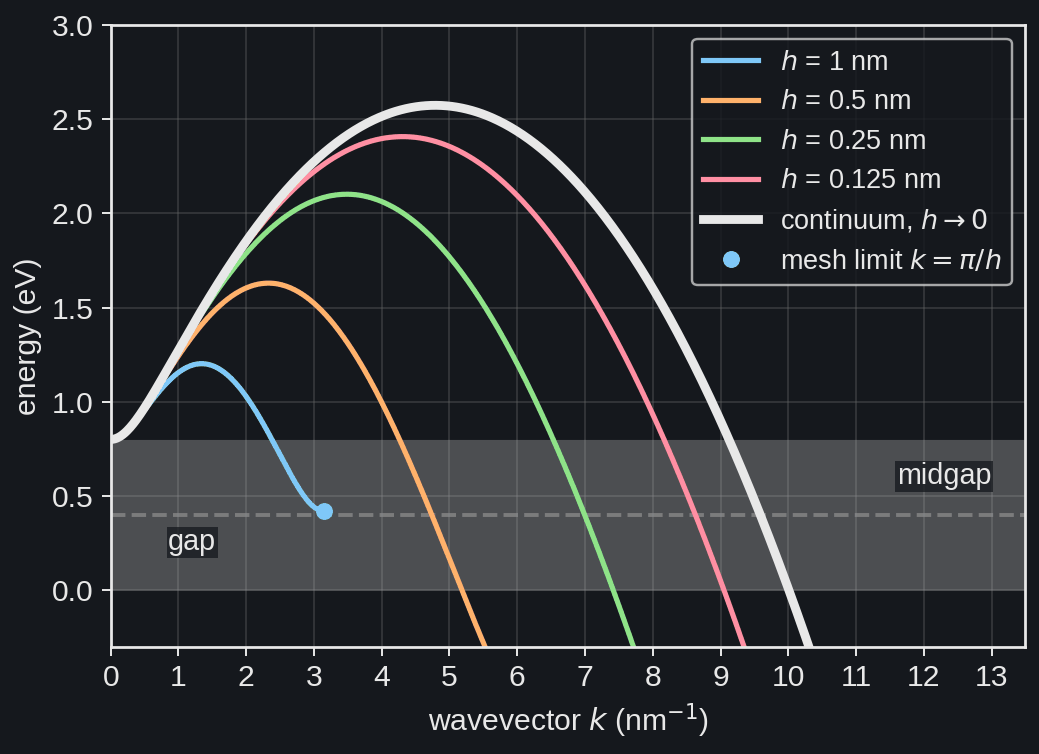

**Figure 1.** Conduction branch of a uniform semiconductor, computed with a $\mathbf{k}\cdot\mathbf{p}$ model that couples conduction, light-hole and split-off states. Coloured curves: finite-difference meshes of spacing $h$; white: continuum limit. Grey: the band gap, $E_g = 0.8$ eV, with energies measured from the valence edge. The dot marks the shortest wave that the 1 nm mesh can carry; the corresponding endpoints for finer meshes lie outside the frame. Parameters are round values typical of InGaAs, without strain.

All the curves leave the conduction edge together, but each later bends over and descends into the gap. The descending part is spurious: the model is an expansion about $k=0$, and where the white curve meets the midgap line, the wavelength $2\pi/k$ is only about 0.65 nm, comparable to a lattice constant. Refining the mesh therefore converges towards an unphysical solution of the continuum equations.

The blue dot fixes the spacing at which this branch first spans the entire gap. At $k=\pi/h$ the amplitude alternates in sign from point to point, so the centred first difference vanishes, and with it the coupling between conduction and valence states. Only the conduction band's own $k^2$ term remains. Its coefficient is negative here, and it lowers the energy by an amount proportional to $1/h^2$. Let $D$ be the depth of the dot below the top of the grey band. The endpoint reaches the valence edge when $D\,(1\ \text{nm}/h)^2=E_g$, or

$$h_c=(1\ \text{nm})\sqrt{D/E_g}.$$

The depth read from the figure gives $h_c\approx0.7$ nm. Coarser meshes leave the lower part of the gap free of this branch; finer ones let it cross completely, as the orange curve does. An apparently clean gap on a coarse mesh is thus no evidence that the model is sound.